\section{Counting statistics of resonance fluorescence}

A two-level atom with ground state $|g\rangle$ and excited state $|e\rangle$ is driven by a classical monochromatic field and decays by spontaneous emission. The detuning is $\Delta=\omega_L-\omega_0$, the laser frequency minus the atomic frequency. The Rabi frequency $\Omega>0$ is the angular frequency at which the populations oscillate for $\Delta=0$ without decay, and $\Gamma>0$ is the decay rate of the excited population. With $\sigma_-=|g\rangle\langle e|$ and $\sigma_+=|e\rangle\langle g|$, the master equation in the frame rotating at $\omega_L$, in the rotating-wave and Born--Markov approximations, is
\begin{equation}
\dot\rho=-\frac{i}{\hbar}[H,\rho]+\Gamma\left(\sigma_-\rho\sigma_+-\tfrac12\{\sigma_+\sigma_-,\rho\}\right),
\qquad
H=-\hbar\Delta\,\sigma_+\sigma_-+\frac{\hbar\Omega}{2}(\sigma_++\sigma_-).
\label{eq:master}
\end{equation}
There is no dephasing beyond that caused by the decay. Each emitted photon is counted with probability $\eta$, independently of the others. The detector has no dead time and no background counts. For the number $N$ of counts in a window of length $T$, the Mandel parameter is
\begin{equation}
Q(T)=\frac{\langle N^2\rangle-\langle N\rangle^2}{\langle N\rangle}-1 .
\label{eq:mandel}
\end{equation}
A Poisson distribution has $Q=0$. Counts with $Q<0$ are sub-Poissonian, and counts with $Q>0$ are super-Poissonian. The symbol $Q$ without argument denotes the limit $T\to\infty$.

\subsection*{Problem 1: From pair correlations to count variance}

In the steady state the atom emits at the mean rate $R$. The joint rate density for emissions at $t$ and $t'$ is $R^2g^{(2)}(|t-t'|)$. Express $Q(T)$ through $g^{(2)}$, and find its limit for long windows when $|g^{(2)}(\tau)-1|$ is bounded by a decaying exponential.

\paragraph{Solution.}
Counting with probability $\eta$ multiplies the single rate by $\eta$ and the joint rate by $\eta^2$. Hence $\langle N\rangle=\eta RT$. The number of ordered pairs of distinct counts has the mean
\begin{equation}
\langle N(N-1)\rangle=\eta^2R^2\int_0^T\!dt\int_0^T\!dt'\,g^{(2)}(|t-t'|)
=2\eta^2R^2\int_0^T(T-\tau)\,g^{(2)}(\tau)\,d\tau .
\label{eq:pairs}
\end{equation}
The last step collects all pairs of times with separation $\tau$: they fill a length $T-\tau$, once for each order. The same step with $g^{(2)}=1$ gives $\langle N\rangle^2=2\eta^2R^2\int_0^T(T-\tau)\,d\tau$. Since $Q(T)=[\langle N(N-1)\rangle-\langle N\rangle^2]/\langle N\rangle$,
\begin{equation}
Q(T)=2\eta R\int_0^T\left(1-\frac{\tau}{T}\right)\left[g^{(2)}(\tau)-1\right]d\tau .
\label{eq:QT}
\end{equation}
The exponential bound makes both $\int_0^\infty|g^{(2)}-1|\,d\tau$ and $\int_0^\infty\tau|g^{(2)}-1|\,d\tau$ finite. The term with $\tau/T$ then vanishes as $T\to\infty$, and
\begin{equation}
Q=2\eta R\int_0^\infty\left[g^{(2)}(\tau)-1\right]d\tau .
\label{eq:Qlong}
\end{equation}
The long-window statistics depend on the signed area between $g^{(2)}$ and 1, not on $g^{(2)}(0)$ by itself.

\subsection*{Problem 2: Bloch equations and emission rate}

Write $\langle\sigma_-\rangle=x-iy$ with real $x,y$, and let $p=\langle\sigma_+\sigma_-\rangle$ be the excited population. Derive the equations of motion, the steady state and $R$. Show that every deviation from the steady state decays exponentially.

\paragraph{Solution.}
Equation \eqref{eq:master} gives
\begin{equation}
\frac{d}{dt}\langle\sigma_-\rangle=\left(i\Delta-\frac{\Gamma}{2}\right)\langle\sigma_-\rangle+\frac{i\Omega}{2}(2p-1),
\qquad
\dot p=\frac{i\Omega}{2}\left(\langle\sigma_-\rangle-\langle\sigma_+\rangle\right)-\Gamma p .
\end{equation}
Separation into real and imaginary parts yields
\begin{equation}
\dot x=-\frac{\Gamma}{2}x+\Delta y,\qquad
\dot y=-\Delta x-\frac{\Gamma}{2}y+\Omega\left(\frac12-p\right),\qquad
\dot p=\Omega y-\Gamma p .
\label{eq:bloch}
\end{equation}
In the steady state the third equation gives $y_s=\Gamma p_s/\Omega$, and the first gives $x_s=2\Delta y_s/\Gamma=2\Delta p_s/\Omega$. Insertion into the second gives $2\Omega^2(\tfrac12-p_s)=(\Gamma^2+4\Delta^2)p_s$, so that
\begin{equation}
p_s=\frac{\Omega^2}{D},\qquad D=\Gamma^2+4\Delta^2+2\Omega^2,\qquad R=\Gamma p_s=\frac{\Gamma\Omega^2}{D}.
\label{eq:steady}
\end{equation}
The deviations $\mathbf d=(x-x_s,\;y-y_s,\;p-p_s)^{\mathsf T}$ obey
\begin{equation}
\dot{\mathbf d}=M\mathbf d,\qquad
M=\begin{pmatrix}-\Gamma/2&\Delta&0\\-\Delta&-\Gamma/2&-\Omega\\0&\Omega&-\Gamma\end{pmatrix}.
\label{eq:M}
\end{equation}
The terms with $\Delta$ and $\Omega$ are antisymmetric and cancel in the derivative of the squared length:
\begin{equation}
\frac{d}{dt}|\mathbf d|^2=-\Gamma(d_1^2+d_2^2)-2\Gamma d_3^2\le-\Gamma|\mathbf d|^2 .
\end{equation}
Therefore $|\mathbf d(t)|\le|\mathbf d(0)|\,e^{-\Gamma t/2}$. It follows that $M$ has no zero eigenvalue and is invertible.

\subsection*{Problem 3: The pair correlation}

Use the quantum regression theorem, which holds for the Markovian equation \eqref{eq:master}, to relate $g^{(2)}$ to the Bloch equations. Solve for $g^{(2)}(\tau)$ at $\Delta=0$.

\paragraph{Solution.}
An emission takes the steady state $\rho_s$ to $\sigma_-\rho_s\sigma_+=p_s|g\rangle\langle g|$. After normalization the atom is in $|g\rangle$, whatever $\rho_s$ was. A second emission after a delay $\tau$ has the rate $\Gamma p(\tau)$, where $p(\tau)$ solves \eqref{eq:bloch} with $x(0)=y(0)=p(0)=0$. The joint rate density is $R\,\Gamma p(\tau)$, and division by $R^2$ gives
\begin{equation}
g^{(2)}(\tau)=\frac{p(\tau)}{p_s}=1+\frac{d_3(\tau)}{p_s},\qquad
\mathbf d(0)=-(x_s,\,y_s,\,p_s)^{\mathsf T}.
\label{eq:g2}
\end{equation}
Thus $g^{(2)}(0)=0$ for every $\Delta$ and $\Omega$. The decay found in Problem 2 supplies the exponential bound required for \eqref{eq:Qlong}.

For $\Delta=0$ the first component vanishes. Elimination of $d_2$ from the other two equations gives
\begin{equation}
\ddot d_3+\frac{3\Gamma}{2}\dot d_3+\left(\frac{\Gamma^2}{2}+\Omega^2\right)d_3=0,
\qquad d_3(0)=-p_s,\quad \dot d_3(0)=0 .
\end{equation}
The initial slope vanishes because $\dot p=\Omega y-\Gamma p$ and both $y$ and $p$ start at zero. The solution is
\begin{equation}
g^{(2)}(\tau)=1-e^{-3\Gamma\tau/4}\left(\cos\mu\tau+\frac{3\Gamma}{4\mu}\sin\mu\tau\right),
\qquad \mu=\sqrt{\Omega^2-\frac{\Gamma^2}{16}} .
\label{eq:g2res}
\end{equation}
For $\Omega<\Gamma/4$ the root $\mu$ is imaginary and the trigonometric functions become hyperbolic. At $\Omega=\Gamma/4$ the limit $\mu\to0$ is taken.

\subsection*{Problem 4: The Mandel parameter at any detuning}

Find the area $\int_0^\infty(g^{(2)}-1)\,d\tau$ without solving for $g^{(2)}(\tau)$, and from it $Q$.

\paragraph{Solution.}
Let $(X,Y,P)^{\mathsf T}=\int_0^\infty\mathbf d\,d\tau$. Integration of $\dot{\mathbf d}=M\mathbf d$ from 0 to $\infty$ gives $-\mathbf d(0)$ on the left, hence
\begin{equation}
x_s=-\frac{\Gamma}{2}X+\Delta Y,\qquad
y_s=-\Delta X-\frac{\Gamma}{2}Y-\Omega P,\qquad
p_s=\Omega Y-\Gamma P .
\end{equation}
The first equation gives $X=2(\Delta Y-x_s)/\Gamma$, and the third gives $Y=(p_s+\Gamma P)/\Omega$. With these, and with $x_s=2\Delta p_s/\Omega$ and $y_s=\Gamma p_s/\Omega$, the second equation multiplied by $2\Gamma\Omega$ becomes
\begin{equation}
(\Gamma^2+4\Delta^2)(p_s+\Gamma P)=(8\Delta^2-2\Gamma^2)p_s-2\Gamma\Omega^2P .
\end{equation}
Collecting $P$ on one side gives $\Gamma DP=-(3\Gamma^2-4\Delta^2)p_s$. By \eqref{eq:g2},
\begin{equation}
\int_0^\infty\left[g^{(2)}(\tau)-1\right]d\tau=\frac{P}{p_s}=-\frac{3\Gamma^2-4\Delta^2}{\Gamma D}.
\label{eq:area}
\end{equation}
Multiplication by $2\eta R=2\eta\Gamma\Omega^2/D$ yields
\begin{equation}
Q=-\,\frac{2\eta\,\Omega^2\,(3\Gamma^2-4\Delta^2)}{(\Gamma^2+4\Delta^2+2\Omega^2)^2}.
\label{eq:Q}
\end{equation}

\subsection*{Problem 5: Sign and bounds}

Determine where the counts are super-Poissonian, and find the lowest value and the least upper bound of $Q$ at fixed $\eta>0$.

\paragraph{Solution.}
The denominator of \eqref{eq:Q} is positive, so the sign of $Q$ is that of $4\Delta^2-3\Gamma^2$. The counts are sub-Poissonian for $|\Delta|<\sqrt3\,\Gamma/2$ and super-Poissonian for $|\Delta|>\sqrt3\,\Gamma/2$, at every drive strength. In the second case $g^{(2)}$ starts at zero, yet its area relative to 1 is positive. It must therefore exceed 1 at some later delays, and this excess outweighs the initial gap.

The detuning $\Delta$, in units of $\Gamma$, is the horizontal coordinate of the plot, which shows $Q/\eta$ from \eqref{eq:Q} at the fixed drives $\Omega=\Gamma/3$, $\Gamma/\sqrt2$ and $2\Gamma$. All three curves cross zero at $\Delta=\sqrt3\,\Gamma/2$, while the depth of the sub-Poissonian part and the height of the super-Poissonian part depend on the drive.

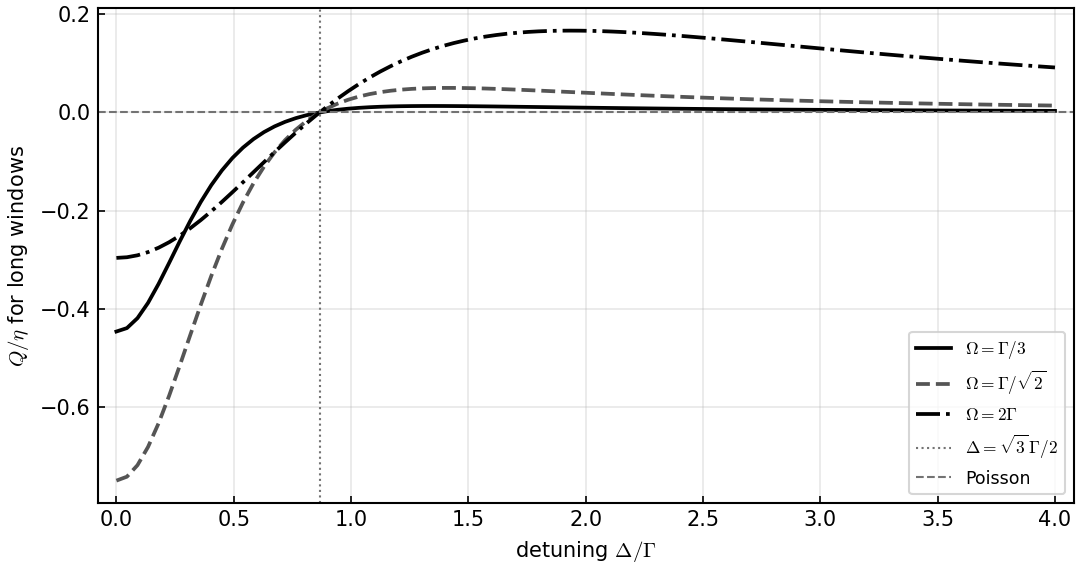

For the bounds, introduce the saturation parameter $s=2\Omega^2/(\Gamma^2+4\Delta^2)$. Equation \eqref{eq:Q} then factorizes:
\begin{equation}
Q=-\eta\,\frac{s}{(1+s)^2}\left(\frac{4\Gamma^2}{\Gamma^2+4\Delta^2}-1\right).
\label{eq:Qs}
\end{equation}
Since $(1+s)^2-4s=(1-s)^2\ge0$, the first factor is at most $1/4$, with equality at $s=1$. The bracket equals 3 at $\Delta=0$ and falls towards $-1$ as $|\Delta|\to\infty$. Hence
\begin{equation}
-\frac{3\eta}{4}\le Q<\frac{\eta}{4}.
\label{eq:bounds}
\end{equation}
The minimum is reached at $\Delta=0$ and $s=1$, that is, at $\Omega=\Gamma/\sqrt2$. The upper bound is approached for $s=1$ and $|\Delta|\to\infty$, which requires $\Omega$ to grow with the detuning.

\subsection*{Problem 6: Collection by a deep parabolic mirror}

An atom sits at the focus of a paraboloid of focal length $f$. Its transition dipole is linear and lies along the mirror axis. The reflecting surface extends from a hole of radius $\rho_h$ at the vertex to an opening of radius $\rho_a$. Find the fraction $C$ of the emitted photons that strikes the mirror, and show that all reflected paths to a plane normal to the axis have equal length.

\paragraph{Solution.}
Put the focus at the origin and the vertex at $z=-f$, so that the surface is $\rho^2=4f(z+f)$. The distance $r$ from focus to surface satisfies $r^2=\rho^2+z^2=(z+2f)^2$, hence $r=z+2f$. A reflected ray runs parallel to the axis, and its path from the focus to a plane at $z_0$ is $r+z_0-z=z_0+2f$, the same for all rays. The mirror therefore adds one common delay and leaves the time differences between photons unchanged. Since the reflected rays have $\rho\ge\rho_h$, none returns to the atom; in this ray description $\Gamma$ keeps its free-space value.

Let $\theta$ be the angle from the direction of the vertex, so that $z=-r\cos\theta$. Then $r=2f/(1+\cos\theta)$, and
\begin{equation}
\rho=r\sin\theta=2f\tan\frac{\theta}{2},\qquad
u\equiv\cos\theta=\frac{1-(\rho/2f)^2}{1+(\rho/2f)^2}.
\label{eq:angle}
\end{equation}
The normalized emission pattern of the axial dipole is $(3/8\pi)\sin^2\theta$ per solid angle. Integration over the azimuth and over the covered range of $u$ gives
\begin{equation}
C=\frac34\int_{u_a}^{u_h}(1-u^2)\,du=\frac{3(u_h-u_a)-(u_h^3-u_a^3)}{4},
\label{eq:C}
\end{equation}
where $u_h$ and $u_a$ follow from \eqref{eq:angle} with $\rho=\rho_h$ and $\rho=\rho_a$.

\subsection*{Problem 7: A model Yb$^+$ ion at 369 nm}

A single Yb$^+$ ion, driven at 369 nm, rests at the focus of a mirror with $f=2$ mm, $\rho_a=10$ mm and $\rho_h=0.5$ mm. It is modelled as a closed two-level system with an axial dipole and an assumed excited-state lifetime $1/\Gamma=8$ ns. The assumed mirror throughput is 0.9, which includes the loss at a port for the drive beam, and the assumed detector efficiency is 0.3. Scattered drive light does not reach the detector.

(a) Find $\eta$. (b) Find the drive that minimizes $Q$, and the mean and variance of the counts in windows of 1000 ns. (c) The laser is then detuned to $\Delta=1.5\,\Gamma$ at the same $\Omega$. Find the new $Q$.

\paragraph{Solution.}
(a) With $k=2\pi/\lambda$, the near-field terms of the dipole field carry factors $1/(kr)$ and $1/(kr)^2$ relative to the prefactor of the radiation field. Here $r\ge f$ and $kf=$ 3.41 × 10⁴, so the radiation pattern is used at the mirror. The surface covers angles from 14.3 to 136 degrees. Equation \eqref{eq:C} gives $C=0.947$, and the product with throughput and detector efficiency is $\eta=0.256$.

(b) The minimum lies at $\Delta=0$ and $\Omega=\Gamma/\sqrt2=0.0884$ ns$^{-1}$. There $R=\Gamma/4$, and $Q=-3\eta/4=-0.1919$ for long windows. To find the effect of the finite window, write $F=1-g^{(2)}$. With $\mu=\sqrt7\,\Gamma/4$ in \eqref{eq:g2res},
\begin{equation}
\int_0^\infty F\,d\tau=\frac{3}{2\Gamma},\qquad
\int_0^\infty\tau F\,d\tau=\frac{5}{4\Gamma^2}.
\end{equation}
Extending the integral in \eqref{eq:QT} to infinity changes it by a term that decays as $e^{-3\Gamma T/4}$, apart from bounded oscillating factors. Without this term,
\begin{equation}
Q(T)=-\frac{3\eta}{4}\left(1-\frac{5}{6\,\Gamma T}\right).
\label{eq:finite}
\end{equation}
For $\Gamma T=125$ this gives $Q(T)=-0.1906$. The mean count is $\langle N\rangle=\eta\Gamma T/4=7.99$, and the variance is $\langle N\rangle[1+Q(T)]=6.47$. A Poisson distribution with the same mean would have a variance equal to that mean.

(c) The detuning exceeds $\sqrt3\,\Gamma/2$, so the counts become super-Poissonian. Equation \eqref{eq:Q} gives $Q=0.0127$ for long windows. The pair correlation still starts at $g^{(2)}(0)=0$, but $\mathbf d(\tau)=e^{M\tau}\mathbf d(0)$ in \eqref{eq:g2} yields $g^{(2)}=1.77$ at $\Gamma\tau=2$. The ion never emits two photons at once, yet pairs at this delay are more frequent than for independent emissions at the same mean rate. These numbers belong to the model with its assumed lifetime and efficiencies.